# Growth temperature of maximum segregation in the dilute two-state model

## Statement

In the two-state model, a germanium atom in a growing silicon crystal can occupy the surface layer or the subsurface layer directly beneath it. It moves up across a barrier $E_a$ and back down across a barrier $E_a+E_s$, where $E_s>0$ is the segregation energy. With $k$ the Boltzmann constant, $T$ the growth temperature, $\beta=1/(kT)$ and $\nu$ the prefactor, the upward and downward rates are

$$P_1=\nu e^{-\beta E_a},\qquad P_2=\nu e^{-\beta(E_a+E_s)}. \tag{1}$$

At the growth rate $v$, one atomic layer of thickness $a$ is added in the time $\tau=a/v$. The **segregation ratio** $R$ is the fraction of the surface germanium that, after being covered by one layer of silicon, is on the surface again at the end of the time $\tau$. Two dimensionless quantities are used throughout:

$$s=(P_1+P_2)\tau,\qquad f=\frac{P_2}{P_1+P_2}=\frac{1}{1+e^{\beta E_s}}. \tag{2}$$

For dilute germanium, and for a prefactor and a growth rate that do not depend on temperature, the following results hold. An asterisk marks a value at the maximum.

**Ratio and decay length.** The segregation ratio, and the length $\lambda$ over which the germanium fraction in a silicon cap falls by a factor $e$, are

$$R=(1-f)\left(1-e^{-s}\right),\qquad \lambda=-\frac{a}{\ln R}. \tag{3}$$

**Temperature of the maximum.** Both $R$ and $\lambda$ are largest at the temperature $T^*$ at which

$$\boxed{\;\frac{s}{e^{s}-1}=\frac{E_s f}{E_a+E_s f}\;} \tag{4}$$

**Existence and uniqueness.** Equation (4) has a solution at a finite positive temperature if and only if

$$\frac{2\nu\tau}{e^{2\nu\tau}-1}<\frac{E_s}{2E_a+E_s}. \tag{5}$$

The solution is then unique: $R$ rises with temperature below $T^*$ and falls above it. If (5) is not met, $R$ rises at all temperatures.

**Position and height.** With $h^*$ the common value of the two sides of (4),

$$kT^*=\frac{E_a}{\ln\dfrac{\nu\tau}{(1-f^*)\,s^*}},\qquad R^*=(1-f^*)\,\frac{s^*}{s^*+h^*}. \tag{6}$$

**Shift.** Faster growth moves the maximum to a higher temperature and lowers it. A higher barrier $E_a$ also moves it to a higher temperature.

## Premises

The range of validity of these results is set by five premises.

1. **Layer-by-layer growth.** Growth proceeds in periods of length $\tau$. At the start of period $n$, a complete layer $n$ with germanium fraction $c_n$ is laid down at once, and the former surface layer $n-1$ becomes the subsurface layer. The precursor gases enter the model through $v$ and $c_n$.

2. **Two active layers.** During a period, germanium and silicon atoms exchange places between the surface and subsurface layers, which have equal numbers of sites. All deeper layers are frozen, and no germanium desorbs.

3. **Activated exchange.** An upward exchange requires a germanium atom below and a silicon atom above, and a downward exchange requires the reverse. The occupations of the two layers are uncorrelated. The rates per such pair are those of (1), with the same prefactor in both directions. The sign convention is that $E_s>0$ when germanium has the lower energy in the surface layer.

4. **Dilute germanium.** The germanium fractions of both active layers are small compared with 1, and the rate equation is kept to first order in them.

5. **Constant parameters.** The quantities $\nu$, $E_a$, $E_s$, $a$ and $v$ are positive and independent of temperature and composition. The temperature is constant during a growth run, so a derivative with respect to $T$ compares runs made at the same growth rate.

## Proof

### Step 1. Exchange during one period

Let $y(t)$ be the germanium fraction of the surface layer and $x(t)$ that of the subsurface layer, with $t$ measured from the start of the period. By premise 3, the probability of a pair that can exchange upward is $x(1-y)$, and that of a pair that can exchange downward is $y(1-x)$. Hence

$$\frac{dy}{dt}=P_1x(1-y)-P_2y(1-x)=P_1x-P_2y-(P_1-P_2)\,xy .$$

The last term is of second order in the fractions. Since $0<P_2<P_1$, its magnitude is at most $y$ times the upward term $P_1x$. Premise 4 drops it. By premise 2, whatever one layer gains the other loses, so

$$\frac{dy}{dt}=P_1x-P_2y=-\frac{dx}{dt}. \tag{7}$$

Let $Y_{n-1}$ be the surface fraction at the end of period $n-1$. Premise 1 gives the initial values $x(0)=Y_{n-1}$ and $y(0)=c_n$ for period $n$. The sum $M=x+y=Y_{n-1}+c_n$ is constant during the period, and substituting $x=M-y$ in (7) leaves one linear equation:

$$\frac{dy}{dt}=P_1M-(P_1+P_2)\,y .$$

Its stationary value is $P_1M/(P_1+P_2)=(1-f)M$. The departure from this value decays at the rate $P_1+P_2$, which gives

$$y(t)=(1-f)M+\left[c_n-(1-f)M\right]e^{-(P_1+P_2)t}. \tag{8}$$

Equation (8) fixes the meaning of the two quantities in (2). The number $f$ is the share of the germanium that lies in the subsurface layer when the two layers are in equilibrium. The number $s$ is the length of a period in units of the relaxation time $1/(P_1+P_2)$.

Setting $t=\tau$ and collecting the terms in $Y_{n-1}$ and $c_n$ gives the surface fraction at the end of the period:

$$Y_n=R\,Y_{n-1}+Q\,c_n, \tag{9}$$

$$R=(1-f)\left(1-e^{-s}\right),\qquad Q=R+e^{-s}=1-f\left(1-e^{-s}\right).$$

For a layer of pure silicon, $c_n=0$ and $Y_n/Y_{n-1}=R$. The coefficient $R$ is therefore the segregation ratio as defined above, which proves the first formula in (3). Each of its two factors lies between 0 and 1, so $0<R<1$.

### Step 2. The buried profile

At the end of period $n+1$, layer $n$ leaves the active pair and keeps its composition $X_n$. Conservation of germanium during that period, together with (9), gives

$$X_n=Y_n+c_{n+1}-Y_{n+1}=(1-R)\,Y_n+(1-Q)\,c_{n+1}. \tag{10}$$

Consider first a silicon cap grown on a surface with germanium fraction $Y_0$, so that $c_n=0$ for $n\ge1$. Repeated use of (9) gives $Y_n=R^nY_0$, and (10) becomes

$$X_n=(1-R)\,R^n\,Y_0,\qquad n\ge0. \tag{11}$$

The geometric series gives $\sum_{n\ge0}X_n=Y_0$, so an unlimited cap takes up all the germanium that was on the starting surface. Layer $n$ lies at the height $z=na$ above layer 0, and $R^n=\exp(z\ln R/a)=e^{-z/\lambda}$ with $\lambda=-a/\ln R$. This proves the second formula in (3).

Consider next an alloy grown on pure silicon, with $Y_0=0$ and $c_n=c$ for $n\ge1$. Now (9) sums to a finite geometric series, and (10) gives the buried profile:

$$Y_n=\frac{Qc}{1-R}\left(1-R^n\right),\qquad X_n=c\left(1-QR^n\right). \tag{12}$$

The buried fraction approaches the supplied fraction $c$ with the same length $\lambda$. The surface fraction approaches $Qc/(1-R)$, so for a thick alloy layer premise 4 requires $Qc\ll1-R$.

The decay length is a strictly increasing function of $R$, because

$$\frac{d\lambda}{dR}=\frac{a}{R\,(\ln R)^2}>0 .$$

Since $a$ does not depend on temperature, $\lambda$ and $R$ have their maximum at the same temperature. It remains to locate the maximum of $R$.

### Step 3. The temperature derivative

The variable $\beta$ is a strictly decreasing function of $T$, so a maximum with respect to $\beta$ is a maximum with respect to $T$. As $R$ is positive, its logarithm can be used:

$$\ln R=\ln(1-f)+\ln\left(1-e^{-s}\right).$$

Differentiating the definition of $f$ gives

$$\frac{df}{d\beta}=-\frac{E_s\,e^{\beta E_s}}{\left(1+e^{\beta E_s}\right)^2}=-E_s\,f(1-f), \tag{13}$$

and the first term of $\ln R$ therefore has the derivative

$$\frac{d\ln(1-f)}{d\beta}=E_s f. \tag{14}$$

For the second term, write $s$ with the help of (1) and (2) as

$$s=\nu\tau\,e^{-\beta E_a}\left(1+e^{-\beta E_s}\right)=\frac{\nu\tau\,e^{-\beta E_a}}{1-f}. \tag{15}$$

By premise 5, the product $\nu\tau$ does not depend on $\beta$. Taking the logarithm of (15) and using (14) gives

$$\frac{d\ln s}{d\beta}=-E_r,\qquad E_r=E_a+E_s f. \tag{16}$$

The energy $E_r$ is the activation energy of the relaxation rate $P_1+P_2$. It equals $(1-f)E_a+f(E_a+E_s)$, the mean of the two barriers weighted with the shares of the two rates in their sum.

The dependence of the second term on $s$ is

$$\frac{d\ln\left(1-e^{-s}\right)}{d\ln s}=\frac{s\,e^{-s}}{1-e^{-s}}=\frac{s}{e^s-1}\equiv g(s). \tag{17}$$

The chain rule combines (14), (16) and (17) into

$$\frac{d\ln R}{d\beta}=E_s f-E_r\,g(s)=E_r\left[h-g(s)\right],\qquad h\equiv\frac{E_s f}{E_a+E_s f}. \tag{18}$$

The two terms have opposite signs. Cooling raises the equilibrium share of the surface layer, which contributes $E_sf$. Cooling also slows the exchange, so that less of this share is reached within a period, which contributes $-E_rg(s)$. Since $E_r>0$, the derivative vanishes if and only if $g(s)=h$, and this is equation (4).

### Step 4. Existence and uniqueness of the maximum

By (18), the sign of $dR/d\beta$ is the sign of

$$\Delta(\beta)=h(\beta)-g\big(s(\beta)\big).$$

The function $\Delta$ is continuous for $\beta\ge0$. It is also strictly decreasing, as the following two derivatives show.

The logarithmic derivative of $g$ is

$$\frac{d\ln g}{d\ln s}=1-\frac{s}{1-e^{-s}}=-m,\qquad m\equiv s+g(s)-1, \tag{19}$$

where the identity $s/(1-e^{-s})=s+g(s)$ has been used. For $s>0$ the inequality $1-e^{-s}<s$ holds, so $s+g(s)>1$ and $m>0$. Thus $g$ falls strictly, from the limit 1 at $s\to0$ to the limit 0 at $s\to\infty$. By (16), $s$ falls strictly as $\beta$ grows. It follows that $g(s(\beta))$ rises strictly with $\beta$.

For $h$, equation (13) and the relation $1-h=E_a/E_r$ give

$$\frac{d\ln h}{d\beta}=(1-h)\,\frac{d\ln f}{d\beta}=-\frac{E_aE_s(1-f)}{E_r}<0. \tag{20}$$

So $\Delta$ is a falling function minus a rising one. It falls strictly and has at most one zero.

The values at the two ends decide whether the zero exists. As $\beta\to\infty$, both $s$ and $f$ tend to 0, so $g\to1$, $h\to0$ and $\Delta\to-1$. At $\beta=0$, one has $f=1/2$ and $s=2\nu\tau$, so

$$\Delta(0)=h_0-g(2\nu\tau),\qquad h_0=\frac{E_s}{2E_a+E_s}.$$

Inequality (5) is the statement $\Delta(0)>0$. If it holds, the intermediate value theorem gives a zero $\beta^*>0$, with $\Delta>0$ for $\beta<\beta^*$ and $\Delta<0$ for $\beta>\beta^*$. In terms of temperature, $R$ rises for $T<T^*$ and falls for $T>T^*$, where $T^*=1/(k\beta^*)$. The stationary point is therefore the global maximum.

If (5) does not hold, then $\Delta(0)\le0$ and $\Delta<0$ for every $\beta>0$. In that case $R$ rises with temperature throughout and has no maximum at a finite temperature. This completes the proof of existence and uniqueness.

The two flanks of the maximum follow from (3). Because $(1-f)s=P_1\tau$, and because $1-e^{-s}$ is smaller than both $s$ and 1,

$$R<P_1\tau\qquad\text{and}\qquad R<1-f .$$

The ratio of $R$ to the first bound tends to 1 as $s\to0$, where segregation is limited by the number of upward jumps in a period. The ratio of $R$ to the second bound tends to 1 as $s\to\infty$, where it is limited by the equilibrium between the two layers. The first bound rises with temperature and the second falls.

### Step 5. Position and height of the maximum

Solving (15) for $\beta E_a$ gives $\beta E_a=\ln\{\nu\tau/[(1-f)s]\}$ at any temperature. At $T^*$ this is the first formula in (6). It is an implicit relation, since $s^*$ and $f^*$ depend on $T^*$.

For the height, write the peak condition $g(s^*)=h^*$ as

$$e^{s^*}=\frac{s^*+h^*}{h^*}. \tag{21}$$

Then $1-e^{-s^*}=s^*/(s^*+h^*)$, and insertion in (3) gives the second formula in (6).

The fraction of the surface germanium that is buried in each period of cap growth splits into two parts:

$$1-R=f+(1-f)\,e^{-s}.$$

The first part would be buried even if the two layers reached equilibrium. The second is buried because the relaxation is incomplete. With (21) and $h^*/f^*=E_s/E_r^*$, the ratio of the second part to the first at the maximum is

$$\rho=\frac{(1-f^*)\,e^{-s^*}}{f^*}=\frac{(1-f^*)\,E_s}{E_r^*\,(s^*+h^*)}<\frac{E_s}{E_a\,s^*}. \tag{22}$$

The peak condition can also be solved in closed form for the growth rate. Since $g$ falls strictly from 1 to 0, the equation $g(s)=h$ has one positive solution $s=\sigma(h)$ for each $h$ between 0 and 1. Writing it as $s+h=he^s$ and multiplying by $-e^{-(s+h)}$ gives

$$-(s+h)\,e^{-(s+h)}=-h\,e^{-h}.$$

This has the form $we^w=-he^{-h}$ with $w=-(s+h)$, so $w$ is a value of the Lambert function $W$. Step 4 showed that $s+g(s)>1$, so $w<-1$, which selects the lower real branch $W_{-1}$:

$$\sigma(h)=-h-W_{-1}\!\left(-he^{-h}\right). \tag{23}$$

The quantity $h^*$ is fixed by $T^*$, $E_a$ and $E_s$, without reference to the growth rate. Setting $s^*=\sigma(h^*)$ and $\tau=a/v$ in (15) therefore gives the growth rate that places the maximum at a chosen temperature:

$$v=\frac{a\,\nu\,e^{-\beta^*E_a}}{(1-f^*)\,\sigma(h^*)}. \tag{24}$$

In the same notation, the existence condition (5) reads $2\nu\tau>\sigma(h_0)$.

### Step 6. Shift with growth rate and barrier

Write the peak condition as $\Phi=0$, where $\Phi=\ln g(s)-\ln h$ is regarded as a function of $\beta$, $\ln v$ and $E_a$. Equations (16), (19) and (20) give

$$\frac{\partial\Phi}{\partial\beta}=mE_r+\frac{E_aE_s(1-f)}{E_r}\equiv D>0 .$$

By (15) with $\tau=a/v$, one has $\partial\ln s/\partial\ln v=-1$ and $\partial\ln s/\partial E_a=-\beta$. The function $h$ does not contain $v$, and $\partial\ln h/\partial E_a=-1/E_r$. Hence

$$\frac{\partial\Phi}{\partial\ln v}=m,\qquad \frac{\partial\Phi}{\partial E_a}=m\beta+\frac{1}{E_r}.$$

Since $D\ne0$, the implicit function theorem applies. The derivative of $\beta^*$ with respect to either parameter is minus the corresponding partial derivative of $\Phi$, divided by $D$. With $dT=-kT^2\,d\beta$,

$$\frac{\partial T^*}{\partial\ln v}=\frac{kT^{*2}\,m}{D},\qquad \frac{\partial T^*}{\partial E_a}=\frac{kT^{*2}}{D}\left(m\beta^*+\frac{1}{E_r}\right), \tag{25}$$

where $m$, $D$ and $E_r$ are taken at the maximum. Both derivatives are positive, so faster growth and a higher barrier each raise $T^*$.

The height $R^*$ depends on $v$ directly and through $\beta^*$. The second dependence contributes nothing to the first derivative, because $\partial R/\partial\beta=0$ at the maximum. The direct dependence follows from (17):

$$\frac{d\ln R^*}{d\ln v}=-g(s^*)=-h^*<0. \tag{26}$$

Faster growth therefore lowers $R^*$ and, by Step 2, shortens the largest decay length $\lambda^*$. This proves the last of the stated results.

The prefactor and the growth rate enter $R$ through the single combination $\nu\tau=\nu a/v$. Multiplying $\nu$ by any factor thus has the same effect on $T^*$ and $R^*$ as dividing $v$ by that factor.

## Numerical illustration

A silicon cap is grown from disilane at $v$ = 20 nm/min on a surface with germanium fraction $Y_0$ = 0.01. In accordance with premise 5, the rate has this value at every temperature considered. The assumed parameters of the model are:

- upward barrier $E_a$ = 1.7 eV;
- segregation energy $E_s$ = 0.25 eV;
- prefactor $\nu$ = 1.0 × 10¹³ s$^{-1}$;
- layer thickness $a$ = 0.14 nm.

All the results below belong to this model system. During cap growth $y\le Y_0$, so the term dropped in Step 1 is at most 1 % of the upward term.

**Existence.** One period lasts $\tau$ = 0.420 s, which gives $\nu\tau$ = 4.20 × 10¹². The threshold in (5) is $h_0$ = 0.0685, for which $\sigma(h_0)$ = 4.11. The value $2\nu\tau$ = 8.40 × 10¹² exceeds this, so there is one maximum.

**Solution.** With $u=\beta E_a$ and $r=E_s/E_a$ = 0.147, equation (4) becomes an equation in the single unknown $u$:

$$\frac{s(u)}{e^{s(u)}-1}=\frac{r}{1+r+e^{ru}},\qquad s(u)=\nu\tau\,e^{-u}\left(1+e^{-ru}\right).$$

Its root is $u^*$ = 27.01. The temperature of maximum segregation is therefore

**$T^*=E_a/(ku^*)$ = 730.5 K.**

At this temperature the rates are $P_1$ = 18.7 s$^{-1}$ and $P_2$ = 0.352 s$^{-1}$. They give $s^*$ = 7.99 and $f^*$ = 0.0185. The left side of (4) is then 0.00271, and the right side is 0.00271.

**Height and profile.** Equation (6) gives $R^*$ = 0.9812, and (3) gives the largest decay length, $\lambda^*$ = 7.37 nm. By (11), the buried profile starts at $X_0$ = 1.88 × 10⁻⁴ and falls by a factor of 10 in every 17.0 nm of cap. The ratio (22) is $\rho$ = 0.0180, so at the maximum the equilibrium share $f^*$ accounts for most of the burial.

**The two flanks.** The table evaluates (2) and (3) at the same growth rate, in steps of 50 K around the maximum.

| $T$ (K) | $s$ | $f$ | $R$ | $\lambda$ (nm) |
|---|---|---|---|---|
| 630.5 | 0.109 | 0.00994 | 0.1024 | 0.0614 |
| 680.5 | 1.09 | 0.0139 | 0.6555 | 0.332 |
| 730.5 | 7.99 | 0.0185 | 0.9812 | 7.37 |
| 780.5 | 45.3 | 0.0237 | 0.9763 | 5.83 |
| 830.5 | 209 | 0.0295 | 0.9705 | 4.68 |

The maximum is asymmetric, with the steeper flank on the cold side. Cooling by 50 K from $T^*$ divides the decay length by 22.2, whereas heating by the same amount divides it by 1.26.

**Shift.** Equation (25) gives $\partial T^*/\partial\ln v$ = 26.4 K and $\partial T^*/\partial E_a$ = 422 K/eV. By (26), $d\ln R^*/d\ln v$ = −0.00271. Solving (4) again at twice the growth rate, 40 nm/min, moves the maximum up to 749.3 K and shortens the largest decay length to 6.67 nm.

The growth temperature $T$ is varied in the figure, which shows the decay length (3) at 20 and 40 nm/min, with $E_a$, $E_s$, $\nu$ and $a$ fixed at the values above. On the hot side both curves merge with the equilibrium limit $-a/\ln(1-f)$, which falls with temperature and does not depend on the growth rate. Faster growth moves the steep cold flank to higher temperatures, so the curve approaches this limit later and its maximum is lower.

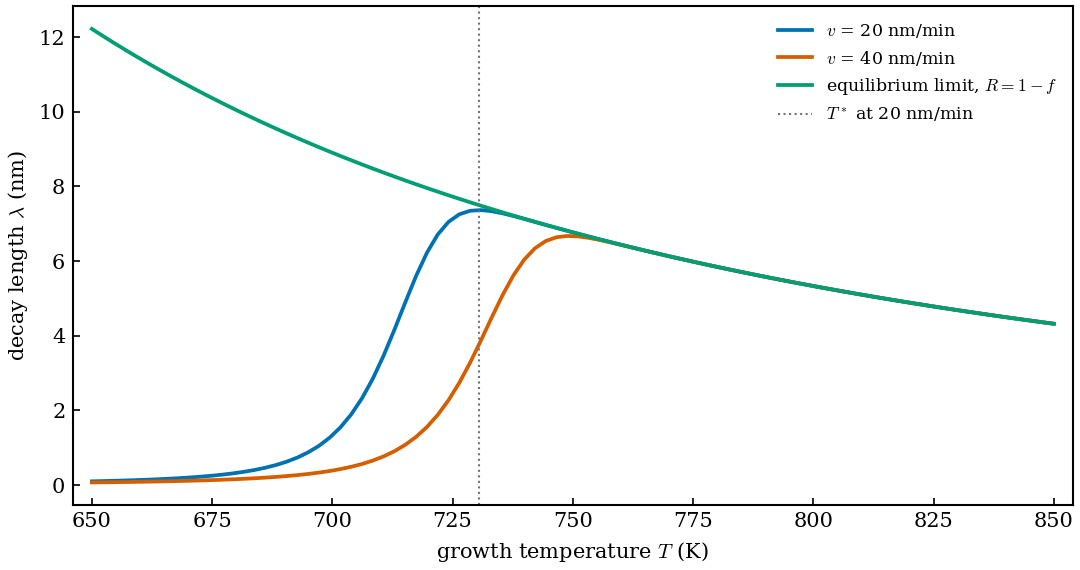

